Question: Where does the threshold F₁ˢ > 6 for transverse zero sound come from?

I want to derive the transverse (m = 1) collective mode of a neutral Fermi liquid from Landau's kinetic equation. With F₁ˢ as the interaction, the phase velocity s in units of the Fermi velocity is supposed to obey

(s² − 1)[(s/2) ln((s + 1)/(s − 1)) − 1] = (F₁ˢ − 6)/(3F₁ˢ),

and with F₂ˢ included the condition for the mode is supposed to be F₁ˢ + 3F₂ˢ/(1 + F₂ˢ/5) > 6. How do these follow? Why does F₂ˢ enter in that combination, and is the condition necessary as well as sufficient? What is the velocity in a model liquid with F₁ˢ = 14 and F₂ˢ = 1?

Answer

The m = 1 part of the kinetic equation closes on two numbers, the transverse momentum density and the shear stress. Momentum conservation ties one to the other, and this produces the combination F₂ˢ/(1 + F₂ˢ/5). What remains is a single equation for s², which can be written as "F₁ˢ equals a strictly increasing function of s²". The threshold is the value of that function at s = 1, so for a stable liquid the condition is both necessary and sufficient. Here are the steps.

1. Premises and conventions

(a) The system is a neutral, isotropic, normal Fermi liquid of spin-1/2 particles in three dimensions at zero temperature. Its Fermi momentum is p₀, its chemical potential is μ, and the quasiparticle velocity at the Fermi surface is v₀.

(b) The disturbance has a real wave vector q along the z axis and a frequency ω, with ħq ≪ p₀ and ħ|ω| ≪ p₀v₀. Under these conditions it is described by a quasiparticle distribution n(p, r, t) that obeys Landau's kinetic equation. It is the same for both spin directions, and it is treated to first order in its amplitude.

(c) The collision integral is set to zero. This is the definition of the zero-sound regime used here.

(d) A change δn of the distribution shifts the quasiparticle energy by

δε(p) = 2 ∫ d³p′/(2πħ)³ fˢ(p, p′) δn(p′),

where the factor 2 counts the spins and fˢ is the mean of the interaction functions for parallel and antiparallel spins. The density of states at the Fermi surface, per volume and for both spins, is N₀ = p₀²/(π²ħ³v₀). The Landau parameters are defined, for unit vectors p̂ and p̂′ on the Fermi surface, by

N₀ fˢ = F(p̂·p̂′) = Σₗ Fₗ Pₗ(p̂·p̂′),

with Pₗ the Legendre polynomials. From here on I drop the superscript s, so F₁ means F₁ˢ. The model keeps F₀, F₁ and F₂ and has Fₗ = 0 for l ≥ 3.

(e) The ground state satisfies Pomeranchuk's stability conditions 1 + Fₗ/(2l + 1) > 0. The two that will be used are

F₁ > −3 and B ≡ 1 + F₂/5 > 0.

(f) A collective mode is a nonzero solution proportional to exp[i(q·r − ωt)] in which the displacement of the Fermi surface is a continuous function of the direction p̂.

The direction p̂ has polar angle θ from the z axis and azimuth φ from the x axis. I write

u = cos θ, s = ω/(qv₀).

2. The linearized kinetic equation

Without collisions the kinetic equation reads

∂n/∂t + (∂ε/∂p)·(∂n/∂r) − (∂ε/∂r)·(∂n/∂p) = 0.

Put n = n⁰ + δn and ε = ε⁰ + δε, where n⁰ is the step function that fills the states with ε⁰ < μ. Neither n⁰ nor ε⁰ depends on position, so ∂n/∂r and ∂ε/∂r are already of first order. The factors that multiply them can therefore be taken in equilibrium, where ∂ε⁰/∂p = v and ∂n⁰/∂p = −v δ(ε⁰ − μ). This gives

∂δn/∂t + v·∂δn/∂r + δ(ε⁰ − μ) v·∂δε/∂r = 0.

The force term is confined to the Fermi surface, so we look for solutions of the form

δn = δ(ε⁰ − μ) ν(p̂) exp[i(q·r − ωt)].

The amplitude ν is an energy: in the direction p̂ the Fermi surface is moved outward by the momentum ν/v₀. Inserting δn into premise (d), the radial integral over the delta function supplies the factor N₀, and δε = U(p̂) exp[i(q·r − ωt)] with

U(p̂) = ∫ (dΩ′/4π) F(p̂·p̂′) ν(p̂′).   (1)

On the Fermi surface q·v = qv₀u. The kinetic equation becomes −iων + iqv₀u(ν + U) = 0, and division by −iqv₀ leaves

(s − u) ν = u U.   (2)

Equations (1) and (2) form a linear eigenvalue problem for s. Since q does not appear in them separately, any mode has the linear dispersion ω = s v₀q. Reflection in the xy plane turns a solution with s into one with −s, so real solutions can be sought with s ≥ 0.

3. Separating the m = 1 sector

With ψ = φ − φ′, the cosine of the angle between two directions is

p̂·p̂′ = uu′ + sin θ sin θ′ cos ψ.

This is P₁ itself. Squaring it and using cos²ψ = (1 + cos 2ψ)/2 gives

P₂ = [(3/2)u²u′² + (3/4) sin²θ sin²θ′ − 1/2] + 3uu′ sin θ sin θ′ cos ψ + (3/4) sin²θ sin²θ′ cos 2ψ.

The kernel depends on the azimuths through their difference, and the other coefficients in (2) do not depend on φ. Hence the Fourier components cos mφ and sin mφ of ν do not mix, and each can be solved for separately. For m = 1 take

ν = g(u) sin θ cos φ.   (3)

The choice sin φ is the same solution rotated by a right angle about q. Every m = 1 mode therefore comes in two polarizations with equal velocity.

The average of cos φ′ over φ′ vanishes, and so does that of cos φ′ cos 2ψ, while the average of cos φ′ cos ψ is (1/2) cos φ. So the part of F that acts on (3) is its cos ψ term,

(F₁ + 3F₂uu′) sin θ sin θ′ cos ψ,

and F₀ drops out. To write the remaining integral over u′ compactly, define for any function h the bracket

⟨h⟩ = (1/4) ∫ (1 − u²) h(u) du, taken from u = −1 to 1.

It equals the angular average of h sin²θ cos²φ. Its weight is positive inside the interval and even in u, so odd powers give zero, and even powers give

⟨u²ⁿ⟩ = (1/2)[1/(2n + 1) − 1/(2n + 3)] = 1/[(2n + 1)(2n + 3)].   (4)

In particular ⟨1⟩ = 1/3, ⟨u²⟩ = 1/15 and ⟨u⁴⟩ = 1/35. With the two moments

a = ⟨g⟩, b = ⟨ug⟩,

equation (1) becomes U = (F₁a + 3F₂bu) sin θ cos φ, and equation (2) becomes

(s − u) g(u) = u (F₁a + 3F₂bu).   (5)

To see what kind of wave this is, compute the densities it carries. The amplitude of the particle density is N₀ times the angular average of ν, which vanishes because of the factor cos φ. The amplitude of the momentum density is N₀p₀ times the angular average of p̂ν. Its y and z components vanish on integration over φ, and its x component is N₀p₀a. The wave thus carries momentum perpendicular to q at constant density: it is a shear wave.

4. Momentum conservation eliminates one moment

Apply the bracket to both sides of (5). The left side gives sa − b. The right side gives F₁a⟨u⟩ + 3F₂b⟨u²⟩ = F₂b/5. Therefore

s a = (1 + F₂/5) b = B b.   (6)

Multiplied by N₀p₀v₀q, this reads ω(N₀p₀a) = q(N₀p₀v₀Bb). It is the continuity equation for x momentum, with N₀p₀v₀Bb as the flux of x momentum along z, the shear stress. In the factor B, the 1 is the momentum carried by the moving quasiparticles and F₂/5 is the contribution of their interaction.

Since B > 0, we can solve (6) for b. Define

Λ = F₂/(1 + F₂/5).

Then F₂b = Λsa, and (5) contains a single unknown moment:

(s − u) g(u) = a u (F₁ + 3Λsu).   (7)

This is the origin of the combination you asked about. If a = 0, then (7) forces g = 0, so a mode has a ≠ 0.

Next, no mode has real s with 0 ≤ s ≤ 1. There are three cases. If s = 0, equation (7) gives g = −F₁a, whose bracket is a = −F₁a/3; because F₁ > −3, this requires a = 0. If 0 < s ≤ 1 and the right side of (7) is nonzero at u = s, then ν is unbounded near u = s, against premise (f). This includes s = 1, where sin θ/(1 − u) diverges. Finally, if 0 < s ≤ 1 and the right side does vanish at u = s, then F₁ = −3Λs² and g = −3Λsau. This g is odd, so its bracket gives a = 0 again.

The interval −1 ≤ s ≤ 1 is the particle–hole continuum, in which some quasiparticles move along z with the phase velocity of the wave. A mode has to lie outside it. There s − u has no zero, and

g(u) = a u (F₁ + 3Λsu)/(s − u).   (8)

5. The dispersion relation

The function (8) has to reproduce its own moment, ⟨g⟩ = a. Define

J = ⟨u/(s − u)⟩.

The second integral needed follows from u²/(s − u) = su/(s − u) − u and ⟨u⟩ = 0, which give ⟨u²/(s − u)⟩ = sJ. After division by a, the condition ⟨g⟩ = a is

(F₁ + 3Λs²) J = 1.   (9)

Conversely, let s be a root of (9) and define g by (8). Then ⟨g⟩ = a, and the bracket of (7) gives ⟨ug⟩ = sa(1 − Λ/5) = sa/B. Thus (6) holds, and g solves (5). The modes correspond one to one to the roots of (9) outside the continuum.

To evaluate J for real s > 1, start from the unweighted integral. Writing u/(s − u) = s/(s − u) − 1 and integrating from −1 to 1,

w(s) ≡ (1/2) ∫ u du/(s − u) = (s/2) ln((s + 1)/(s − 1)) − 1.

Now split the weight as 1 − u² = (s − u)(s + u) − (s² − 1). The first piece cancels the denominator and contributes (1/4) ∫ u(s + u) du = 1/6. The second contributes −(s² − 1)w/2. Hence

J = 1/6 − (s² − 1) w(s)/2.   (10)

Equation (9) then says (s² − 1)w = 1/3 − 2/(F₁ + 3Λs²), or

(s² − 1)[(s/2) ln((s + 1)/(s − 1)) − 1] = (F₁ + 3Λs² − 6)/[3(F₁ + 3Λs²)].   (11)

This is the dispersion relation of transverse zero sound. For F₂ = 0 we have Λ = 0, and it reduces to the equation in the question:

(s² − 1)[(s/2) ln((s + 1)/(s − 1)) − 1] = (F₁ − 6)/(3F₁).   (12)

6. When there is a root, and how many

For F₂ ≠ 0 both sides of (11) depend on s, so counting the roots takes a further argument. Put ξ = s². Since the weight is even, the integrand of J can be replaced by its even part:

J(ξ) = ⟨u²/(ξ − u²)⟩.   (13)

For ξ > 1 this is positive. As ξ → 1, the denominator cancels the weight 1 − u², and

J(1) = (1/4) ∫ u² du = 1/6.

So J stays finite at the edge of the continuum, because a transverse displacement vanishes in the forward direction, where the resonance u = s first appears.

For ξ > 1 we may also expand (13) as a geometric series and use (4):

J = 1/(15ξ) + 1/(35ξ²) + 1/(63ξ³) + …

Inverting the series gives, for large ξ,

1/J = 15ξ − 45/7 + O(1/ξ).

This suggests removing the linear term and studying

H(ξ) = 1/J(ξ) − 15ξ.

Its end values are H(1) = 6 − 15 = −9 and H(∞) = −45/7.

Between them H is strictly increasing. To prove it, apply the Cauchy–Schwarz inequality to the functions u and u/(ξ − u²), which are not proportional to each other:

J² < ⟨u²⟩ ⟨u²/(ξ − u²)²⟩ = (1/15)(−dJ/dξ).

It follows that d(1/J)/dξ = (−dJ/dξ)/J² > 15, which is dH/dξ > 0.

Now write (9) as F₁ = 1/J − 3Λξ. From the definitions of Λ and B we have Λ = 5 − 5/B, so 15 − 3Λ = 15/B, and the dispersion relation takes the form

F₁ = H(ξ) + 15ξ/B ≡ G(ξ).   (14)

Because B > 0, both terms of G increase strictly with ξ. The function G is continuous, starts from

G(1) = 15/B − 9 = 6 − 3Λ,

and grows without bound. It therefore takes every value above 6 − 3Λ once and takes no other value on ξ > 1. A root with s > 1 exists if and only if

F₁ + 3F₂/(1 + F₂/5) > 6,   (15)

and when it exists it is unique. For F₂ = 0 the condition is F₁ > 6.

Three consequences can be read from (14) and (15). First, raising F₁ raises the left side of (14), and raising F₂ lowers G at fixed ξ, so the velocity s increases with either parameter. Second, a liquid with F₁ = 0 has the mode if F₂ > 10/3. Third, for F₂ ≥ 15/2 the threshold 15/B − 9 is at or below −3, so the mode exists for every stable value of F₁.

Each curve of G(s²) against s rises steadily from a finite value at s = 1, and that value is the threshold for F₁: it is 6, 3.5, 0 and −3 for F₂ = 0, 1, 10/3 and 15/2. A horizontal line at height F₁ therefore meets a curve once if it lies above the threshold and never if it lies below. For the model liquid, the line F₁ = 14 meets the curve for F₂ = 1 at s = 1.300.

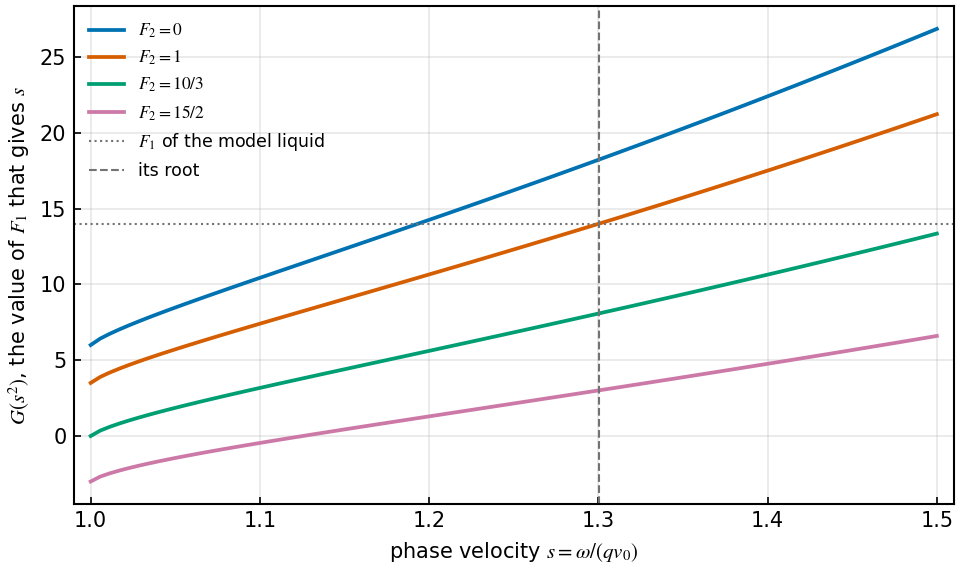

7. There are no growing or decaying modes

Equations (9), (13) and (14) also hold for complex s outside the continuum. Suppose first that ξ is not real, and put M = ⟨u²/|ξ − u²|²⟩, which is positive. From (13), Im J = −M Im ξ, so Im(1/J) = M Im ξ/|J|². The imaginary part of F₁ = 1/J − 3Λξ is then

0 = (M/|J|² − 3Λ) Im ξ.

The Cauchy–Schwarz inequality gives |J|² ≤ M/15. The first factor is therefore at least 15 − 3Λ = 15/B > 0, and the equation cannot be satisfied.

Suppose next that ξ is real and negative, so that s is imaginary. The proof that G increases applies unchanged on ξ < 0. As ξ rises to zero, J tends to −⟨1⟩ = −1/3 and G tends to −3. So G < −3 for all negative ξ, and (14) has no root because F₁ > −3.

Under premises (a) to (f), the m = 1 modes of each polarization are therefore a single pair of undamped waves, ω = ±s v₀q, when (15) holds, and there are none when it does not.

8. Bounds on the velocity, and the two limits

Solving (14) for the explicit ξ gives ξ = (B/15)(F₁ − H). Since H lies between −9 and −45/7, the root obeys

B (F₁/15 + 3/7) < s² < B (F₁/15 + 3/5)   (16)

whenever it exists.

Strong coupling. Let F₁ grow at fixed F₂. By (16), ξ grows in proportion to F₁, so H = −45/7 + O(1/F₁) and

s² = (1 + F₂/5)(F₁/15 + 3/7) + O(1/F₁).   (17)

For F₂ = 0 the leading term is s² ≈ F₁/15. A nonzero F₂ multiplies it by the factor B that appeared in the shear stress.

Near threshold. Put s = 1 + δ with δ small and positive. Then

(s² − 1)w = δ[ln(2/δ) − 2] + O(δ² ln δ).

By (10), 1/J = 6/[1 − 3(s² − 1)w], which is 6 + 18δ[ln(2/δ) − 2] to this order. Inserting it in F₁ = 1/J − 3Λs², with s² = 1 + 2δ + δ², gives

F₁ + 3Λ − 6 = δ[18 ln(2/δ) − 36 − 6Λ] + O(δ² ln²δ).   (18)

The square bracket diverges as δ → 0. Hence δ vanishes faster than the distance from threshold, and the curve of s against F₁ leaves the edge of the continuum with zero slope.

9. The model liquid with F₁ = 14 and F₂ = 1

Both stability conditions used above are met, and

B = 1.2, Λ = 0.833, F₁ + 3Λ = 16.5.

The last number exceeds 6, so by (15) the mode exists. At this F₂ the threshold value of F₁ is 6 − 3Λ = 3.5.

The bounds (16) confine the root to

1.278 < s < 1.356.

At these two ends, (10) and (14) give G = 13.26 and G = 15.95, which lie on either side of F₁ = 14. Solving (14) numerically in this interval gives

s = 1.300, s² = 1.691.

At this root w = 0.3238, so the left side of (11) is 0.2236. On the right side, F₁ + 3Λs² = 18.23, which gives 0.2236 as well.

By (3) and (8), the displacement of the Fermi surface in this mode is

ν = a sin θ cos φ cos θ (14 + 3.25 cos θ)/(1.300 − cos θ).

It vanishes along q and on the equator. Its maximum lies in the forward hemisphere, at φ = 0 and θ = 29°.

To isolate the effect of F₂, solve (12) with the same F₁, which gives s = 1.193. Including F₂ = 1 thus raises s by 9.0 percent. The strong-coupling formula (17), which coincides with the lower bound in (16), falls short of the root by 1.7 percent.

The model liquid therefore carries undamped transverse zero sound, in two polarizations, with

ω = 1.300 v₀q.